Roughness spectrum and replication in linear film growth

Conventions

A film grows on a square patch of side L and area A = L², with periodic boundaries. The variable t is the mean deposited thickness, so every rate below is a rate per unit thickness. The surface height h(x, t) at the lateral position x = (x₁, x₂) is single valued and is measured from the mean plane of the surface. Its Fourier amplitudes H are defined by

H(f, t) = (1/A) ∫ h(x, t) exp(−2πi f·x) d²x,
h(x, t) = Σ H(f, t) exp(2πi f·x).

The sum runs over the lateral frequencies f, whose two components are whole multiples of 1/L. The amplitude at f = 0 vanishes because h is measured from the mean plane, and f ≠ 0 is understood from here on. The lateral wavenumber is q = 2π|f| and the lateral wavelength is Λ = 1/|f|.

Angle brackets denote an average over random substrates and over repeated depositions, and every amplitude has zero mean. The roughness spectrum is

P(f) = A ⟨|H(f)|²⟩.   (1)

The labels "sub" and "top" mark the substrate, at t = 0, and the top of the film. The letter W denotes a noise strength, and the metal is written out as tungsten. At each line marked "Predict", stop and answer before you read on.

Problem 1. From the spectrum to the rms roughness

Express the mean square height σ² through P, and find the unit of P.

Solution. Multiply the Fourier series of h by its complex conjugate and average over the patch. The factor exp(2πi (f − f′)·x) averages to 1 for f = f′ and to 0 otherwise. This leaves Parseval's theorem,

σ² = Σ ⟨|H|²⟩ = (1/A) Σ P(f).

The sum includes both f and −f. A ripple h₀ cos(2πx₁/L), for example, has two amplitudes of size h₀/2, and their squares add to its mean square h₀²/2.

Predict: how many allowed frequencies lie in an area d²f of the frequency plane?

They form a square grid of spacing 1/L, so there are A d²f of them. For L → ∞ the sum becomes an integral and A cancels. For an isotropic spectrum, d²f may be replaced by the ring 2π|f| d|f| = q dq/(2π), so that

σ² = ∫ P d²f = (1/(2π)) ∫₀^∞ P q dq.   (2)

Since d²f is an inverse area, P is a length to the fourth power, here nm⁴.

Problem 2. Growth without noise

Assume that each amplitude relaxes independently of the others, dH/dt = −b(f) H, with a real rate b(f) ≥ 0 that depends neither on t nor on h. Find how much of the substrate profile reaches the top. Then find b for a surface along which material flows with the volume current J = ν∇(∇²h), where ν is a positive constant.

Solution. The equation is linear with a constant coefficient, so

H(f, t) = a H_sub(f),   a = exp(−bt).   (3)

The number a is the replication factor. It is real and positive, so each ripple keeps its lateral position and loses height.

Predict: if a ripple keeps half its height, what fraction of its spectrum survives?

A quarter survives, because (1) is quadratic in H. Without noise, P_top = a² P_sub = P_sub exp(−2bt).

For the given current, conservation of volume requires ∂h/∂t = −∇·J = −ν∇⁴h. Acting on exp(2πi f·x), each Laplacian gives a factor −q². Hence b = νq⁴, and ν has the unit nm³. Define the replication length Λ_c as the wavelength at which bt = 1, where a = 1/e. Then

b = νq⁴,   Λ_c = 2π (νt)^(1/4),   a = exp[−(Λ_c/Λ)⁴].   (4)

The factor a tends to 1 for wavelengths far above Λ_c and to 0 for wavelengths far below it. Doubling Λ_c takes 16 times the thickness.

Problem 3. The noise of deposition

Switch relaxation off. Let the material arrive in units of volume Ω, treated as laterally pointlike, which land independently at uniformly distributed positions. Find the spectrum added by a slice of thickness Δt.

Solution. The slice contains on average AΔt/Ω units. A unit landing at the point xⱼ adds Ω δ(x − xⱼ) to the height, so the slice changes the amplitude by

ΔH = (Ω/A) Σⱼ exp(−2πi f·xⱼ).

For f ≠ 0 each phase factor averages to zero, and so ⟨ΔH⟩ = 0.

Predict: does ⟨|ΔH|²⟩ grow as the number of units or as its square?

The square |ΔH|² is a double sum over pairs of units. A term with two different units is a product of two independent phase factors and averages to zero. A term that pairs a unit with itself equals 1. The result is therefore proportional to the number of units:

⟨|ΔH|²⟩ = (Ω/A)² (AΔt/Ω) = ΩΔt/A.

Multiplying by A gives the added spectrum,

A ⟨|ΔH|²⟩ = W Δt,   (5)

with W = Ω for this model. From here on, white noise of strength W means increments ΔH that have zero mean, are independent from one slice to the next, and obey (5) with a W that does not depend on f. The unit of W is nm³.

Problem 4. Relaxation and noise together

Let the relaxation of Problem 2 and white noise of constant strength W act together, with the noise independent of the substrate. Find P_top after a thickness t.

Solution. Divide the film into thin slices and label each by the thickness s at which it was deposited, with 0 < s < t. Because the relaxation is linear, the final amplitude is the sum of what remains of the substrate and what remains of each increment ΔH(s).

Predict: by what factor has the increment added at s decayed when the film is finished?

It has relaxed during the remaining thickness t − s, so the factor is exp[−b(t − s)]. In the limit of thin slices,

H_top = H_sub exp(−bt) + Σₛ ΔH(s) exp[−b(t − s)].   (6)

Take the squared modulus, average it and multiply by A. The cross terms between the substrate and an increment vanish, because the two are independent and have zero mean. The cross terms between two different slices vanish for the same reason. By (5), the remaining terms give

P_top = P_sub exp(−2bt) + W ∫₀^t exp[−2b(t − s)] ds.

Substituting u = t − s turns the integral into ∫₀^t exp(−2bu) du = [1 − exp(−2bt)]/(2b). The top spectrum is therefore

P_top = P_sub exp(−2bt) + W [1 − exp(−2bt)]/(2b).   (7)

The first term is the inherited spectrum and the second is the growth spectrum. Equation (7) holds at each frequency separately and for any function b(f). Its premises are linear relaxation, a rate b and a strength W that stay constant during growth, and white noise independent of the substrate.

Problem 5. Does the film smooth or roughen?

Find the limits of (7) for weak relaxation and for a thick film. Decide when P_top is smaller than P_sub.

Solution. For bt → 0 the bracket 1 − exp(−2bt) approaches 2bt. At b = 0, equation (7) thus becomes P_top = P_sub + Wt: the substrate is copied in full and the noise of all slices accumulates.

For b > 0 and t → ∞ the exponentials vanish, and the spectrum tends to the stationary value

P_∞ = W/(2b).

Differentiating (7) gives dP/dt = W − 2bP, so P_∞ is the level at which relaxation removes as much as the noise supplies.

Predict: can a film first roughen a given frequency and later smooth it?

It cannot. Subtracting P_sub from both sides of (7) gives

P_top − P_sub = (P_∞ − P_sub) [1 − exp(−2bt)].   (8)

The last bracket rises steadily from 0 toward 1, so P moves monotonically from P_sub toward P_∞. The film smooths the frequencies at which P_sub > W/(2b) and roughens those at which P_sub < W/(2b). The thickness sets the size of the change and has no effect on its sign.

Problem 6. Replication in the presence of noise

Define the cross spectrum of top and substrate as C = A ⟨H_top H_sub*⟩, where the star denotes the complex conjugate. Define their correlation coefficient as γ = C/√(P_top P_sub). Find both, and show how b and W follow from the three spectra.

Solution. Multiply (6) by H_sub* and average. Every noise term drops out, since it is independent of the substrate, and so

C = P_sub exp(−bt),   γ = exp(−bt) √(P_sub/P_top).   (9)

The substrate roughness is therefore replicated with the amplitude factor C/P_sub = exp(−bt), whatever the noise strength. The square γ² = a² P_sub/P_top is the inherited fraction of the top spectrum.

Predict: suppose that P_sub happens to equal P_∞, so that the top has the same spectrum as the substrate. Is the top then a copy of the substrate?

It is not a copy. With equal spectra, (9) gives γ = exp(−bt), which tends to zero as the film thickens. Relaxation removes the inherited profile, and the noise replaces it with an independent profile of the same spectrum. In this case √(P_top/P_sub) equals 1 and differs from the replication factor.

When P_sub, P_top and C are all known at a frequency with 0 < a < 1, equations (9) and (7) can be solved in turn:

a = C/P_sub,   b = −(ln a)/t,   W = 2b (P_top − a² P_sub)/(1 − a²).

Problem 7. The rms roughness made by growth

Take a flat substrate and b = νq⁴ at all frequencies. Find the mean square height σ_g² of the top.

Solution. Insert the growth term of (7) into (2):

σ_g² = (1/(2π)) ∫₀^∞ W [1 − exp(−2νq⁴t)]/(2νq⁴) q dq.

Predict: at low frequencies the spectrum grows as Wt. Does σ_g² also grow in proportion to t?

Substitute y = q² √(2νt). Then 2νq⁴ = y²/t and q dq = dy/(2√(2νt)), which gives

σ_g² = [Wt/(4π√(2νt))] ∫₀^∞ [1 − exp(−y²)]/y² dy.

Integrate by parts. The boundary term −[1 − exp(−y²)]/y vanishes at both ends, and what remains is 2 ∫₀^∞ exp(−y²) dy = √π. Hence

σ_g² = (W/4) √(t/(2πν)).   (10)

The variance grows as √t, and the rms roughness as t^(1/4). The low-frequency level Wt does rise in proportion to t, but by (4) the area of the frequency plane in which bt < 1 shrinks as 1/√t.

Problem 8. A periodic stack of two materials

One period consists of a layer with thickness d₁, rate b₁ and noise strength W₁, followed by a layer with d₂, b₂ and W₂. Both rates are positive. Assume that each layer starts from the finished surface of the one below, that a buried interface keeps its shape, and that the noise in different layers is independent. Find the spectrum Pₙ after n periods, each of thickness D = d₁ + d₂.

Solution. For the layers i = 1, 2 write

aᵢ = exp(−bᵢdᵢ),   Gᵢ = Wᵢ (1 − aᵢ²)/(2bᵢ).

By (7), layer i turns a spectrum P into aᵢ²P + Gᵢ. Layer 1 followed by layer 2 turns P into a₂²(a₁²P + G₁) + G₂ = ρ²P + G, where

ρ = a₁a₂,   G = a₂²G₁ + G₂.   (11)

Apply this step n times, starting from P₀ = P_sub. The contributions of the periods form the geometric series G(1 + ρ² + … + ρ^(2n−2)), so

Pₙ = ρ^(2n) P_sub + G [1 − ρ^(2n)]/(1 − ρ²).   (12)

Now define an effective rate and an effective noise strength,

b_eff = (b₁d₁ + b₂d₂)/D,   W_eff = 2 b_eff G/(1 − ρ²).   (13)

Since ρ = exp(−b_eff D), equation (12) is equation (7) with b_eff, W_eff and t = nD. Equations (8) and (9) carry over with the same replacements, and the stationary spectrum is P_∞ = G/(1 − ρ²).

The strength W_eff in general depends on frequency. When b₁d₁ and b₂d₂ both tend to zero, G tends to W₁d₁ + W₂d₂ and 1 − ρ² approaches 2 b_eff D. In that limit W_eff becomes the thickness average

W₀ = (W₁d₁ + W₂d₂)/D.

In the opposite limit b₂d₂ → ∞, both a₂ and ρ vanish and Pₙ approaches W₂/(2b₂), the stationary spectrum of the last layer.

Predict: if the two layers are deposited in the opposite order, which changes, the replication or the noise?

The product ρ = a₁a₂ is unchanged, so the replication is the same. The noise per period becomes G′ = a₁²G₂ + G₁, and inserting the Gᵢ gives

G′ − G = (1 − a₁²)(1 − a₂²) [W₁/(2b₁) − W₂/(2b₂)].

The top is smoother when the period ends with the material that has the lower stationary spectrum.

Problem 9. Replication in diffuse X-ray scattering

In a stack of N periods, consider the N lower boundaries of material 1, at the mean heights zₙ = nD with n = 0, …, N − 1. Assume that each carries the same step κ in scattering-length density. Use the first Born approximation, without refraction or absorption, for a wavevector transfer with lateral part 2πf and vertical part Q, and work to first order in Qh. Find the diffuse intensity of this family of interfaces, taken alone, at a Bragg condition where QD is a whole multiple of 2π.

Solution. The Born amplitude is the Fourier transform of the scattering-length density. After an integration by parts along z, interface n contributes

[κ/(iQ)] ∫ exp(−2πi f·x) exp[−iQ(zₙ + hₙ(x))] d²x.

Expand exp(−iQhₙ) as 1 − iQhₙ. The first term integrates to zero for f ≠ 0, and the second gives −κA Hₙ exp(−iQzₙ). At the Bragg condition all the phase factors equal 1. The mean intensity is then κ²AS, with

S = A ⟨|H₀ + H₁ + … + H_(N−1)|²⟩.

Predict: what is S for independent interfaces, and what is it for identical ones?

For independent interfaces the cross terms vanish and S = ΣPₙ. For identical interfaces S = N²P₀, which is N times ΣPₙ.

In the growth model, Hₙ = ρHₙ₋₁ + Zₙ, where Zₙ is the noise left by period n and A⟨|Zₙ|²⟩ = G. Define

Tⱼ = 1 + ρ + … + ρ^(j−1) = (1 − ρ^j)/(1 − ρ).

The substrate amplitude appears in all N interfaces and enters their sum with the weight T_N. The noise Zₖ appears in the interfaces k to N − 1 and enters with the weight T_(N−k). These sources are independent, so their squares add:

S = P_sub T_N² + G (T₁² + T₂² + … + T_(N−1)²).   (14)

Define the enhancement over independent interfaces with the same spectra as

M = S/(P₀ + P₁ + … + P_(N−1)).   (15)

The cross spectrum of two interfaces m > n is ρ^(m−n) Pₙ, which is not negative, so M ≥ 1. The Cauchy–Schwarz inequality gives M ≤ N. For N → ∞ at fixed ρ < 1 and G > 0, the ratio S/N tends to G/(1 − ρ)² and the mean of the Pₙ tends to G/(1 − ρ²). In a long stack M therefore tends to (1 + ρ)/(1 − ρ).

Problem 10. A tungsten-silicon multilayer on a silicon wafer

A silicon wafer is coated with N = 40 periods. Each has d₁ = 2 nm of tungsten followed by d₂ = 3 nm of silicon. Take sharp interfaces, the premises of Problem 8, and bᵢ = νᵢq⁴ at all frequencies. The following growth parameters are assumed:

tungsten layers: ν₁ = 2 nm³, W₁ = 0.03 nm³;
silicon layers: ν₂ = 10 nm³, W₂ = 0.02 nm³.

For the wafer, assume the isotropic spectrum

P_sub = 2π σ_sub² ξ²/(1 + q²ξ²)^(3/2),

with an assumed rms roughness σ_sub = 0.2 nm and an assumed correlation length ξ = 10 nm. Inserted into (2), this spectrum returns the variance σ_sub². For the scattering, assume that the wafer and the silicon layers have the same scattering-length density. All results below belong to this model stack.

(a) Find the replication length of the stack.
(b) Tabulate the replication factor, the spectra and γ at several wavelengths.
(c) Find a wavelength at which roughening changes to smoothing.
(d) Find the rms roughness of the top.
(e) Find the enhancement M for the interfaces where tungsten lies on silicon.

Solution. (a) The period is D = 5 nm and the total thickness is t = ND = 200 nm. Both layers follow the q⁴ law, so (13) gives b_eff = ν_eff q⁴ with

ν_eff = (ν₁d₁ + ν₂d₂)/D = 6.80 nm³.

The silicon layers supply 88 percent of this relaxation. By (4), the replication length of the whole stack is

Λ_c = 2π (ν_eff t)^(1/4) = 38.2 nm.

(b) Predict: is a wafer ripple of wavelength 100 nm still present at the top? What about one of wavelength 20 nm?

At each wavelength set q = 2π/Λ and compute ρ and G from (11). The replication factor of the stack is a = ρ^N, the top spectrum is (12) with n = N, and γ follows from (9).

Λ (nm) | a | P_sub (nm⁴) | P_top (nm⁴) | γ
100 | 0.979 | 15.3 | 19.3 | 0.870
50 | 0.712 | 6.07 | 6.55 | 0.685
40 | 0.437 | 3.89 | 3.07 | 0.492
30 | 0.0730 | 2.01 | 0.901 | 0.109
20 | 1.76 × 10⁻⁶ | 0.701 | 0.160 | 3.69 × 10⁻⁶

The longest of these ripples reaches the top with 97.9 percent of its height, and the noise raises its spectrum above that of the wafer. At the shortest wavelength the inherited fraction is γ² = 1.4 × 10⁻¹¹, and the top spectrum has reached the stationary value P_∞ = 0.160 nm⁴ to the figures shown.

(c) In the first two rows P_top exceeds P_sub, and in the last three it lies below. By (8), the change of sign occurs where P_sub = G/(1 − ρ²). Solving this equation numerically between the second and third rows gives Λ = 46.6 nm. The equation does not contain N, so this wavelength stays fixed as periods are added. Here the top and the wafer have the same spectrum, 5.31 nm⁴, while their correlation coefficient is γ = a = 0.638, which is the case treated in Problem 6.

The top spectrum after N = 40 periods is compared in the figure with the wafer spectrum and with the stationary spectrum P_∞ = G/(1 − ρ²), as functions of Λ for the assumed growth parameters. As (8) requires, P_top lies between the other two, and all three curves cross at Λ = 46.6 nm, with smoothing at shorter wavelengths and roughening at longer ones. At the shortest wavelengths the top has reached P_∞, while at the longest it stays close to the wafer and far below P_∞.

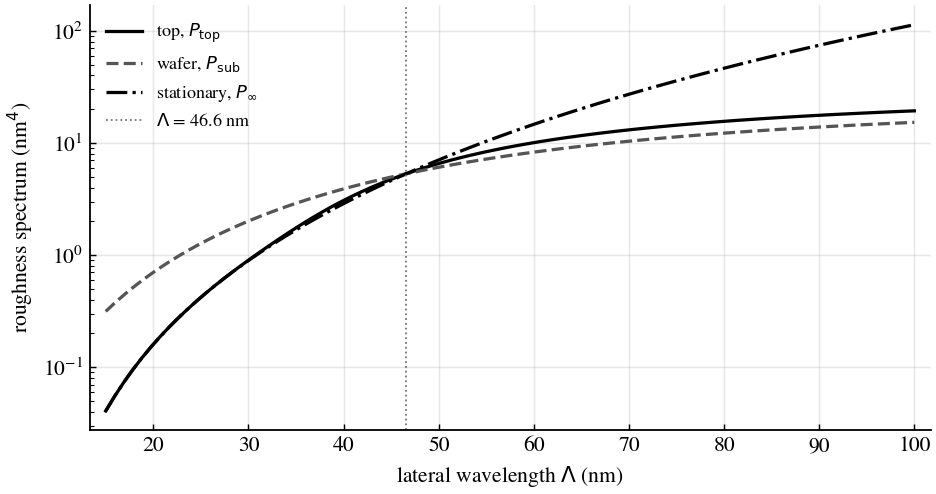

(d) Predict: the stack roughens the long wavelengths of the table and smooths the short ones. Is the top rougher or smoother than the wafer in rms terms?

Integrate the two terms of (12) numerically with the weight given by (2). The inherited term contributes 0.0146 nm² and the growth term 0.0124 nm². The variances add, and their sum gives

σ_top = 0.164 nm.

The top is smoother than the wafer, which has σ_sub = 0.2 nm, and 54 percent of the variance at the top is inherited.

Replacing W_eff by its low-frequency limit W₀ = 0.0240 nm³ allows the closed form (10) to be used with ν_eff. It gives a growth variance of 0.0130 nm², which is 4.7 percent above the numerical value.

With the assumed parameters, W₂/ν₂ is smaller than W₁/ν₁, so by Problem 8 ending with silicon gives the smoother top. Reversing the order replaces G by G′ and raises σ_top to 0.172 nm, with the inherited term unchanged.

(e) At the first Bragg order, Q = 2π/D, the expansion parameter of Problem 9 at the wafer surface is Qσ_sub = 0.25.

Predict: at Λ = 20 nm the replication factor of the stack is a = 1.8 × 10⁻⁶. Do the interfaces then scatter independently at this wavelength?

Equations (12), (14) and (15) give the following values.

Λ (nm) | ρ | M
100 | 0.9995 | 38.2
50 | 0.9916 | 35.4
40 | 0.9795 | 32.0
30 | 0.9367 | 21.1
20 | 0.7181 | 5.71

At the longest wavelength M reaches 95 percent of its upper bound N. At the shortest wavelength the interfaces still do not scatter independently, because neighbours are linked by the factor ρ for one period, whereas the top is linked to the wafer by ρ^N. A ripple of this wavelength, once created by the noise, decays by a factor e over 1/(b_eff D) = 3.02 periods. This replication from layer to layer makes the diffuse intensity of the family at the Bragg condition 5.71 times that of independent interfaces, compared with the long-stack limit (1 + ρ)/(1 − ρ) = 6.09.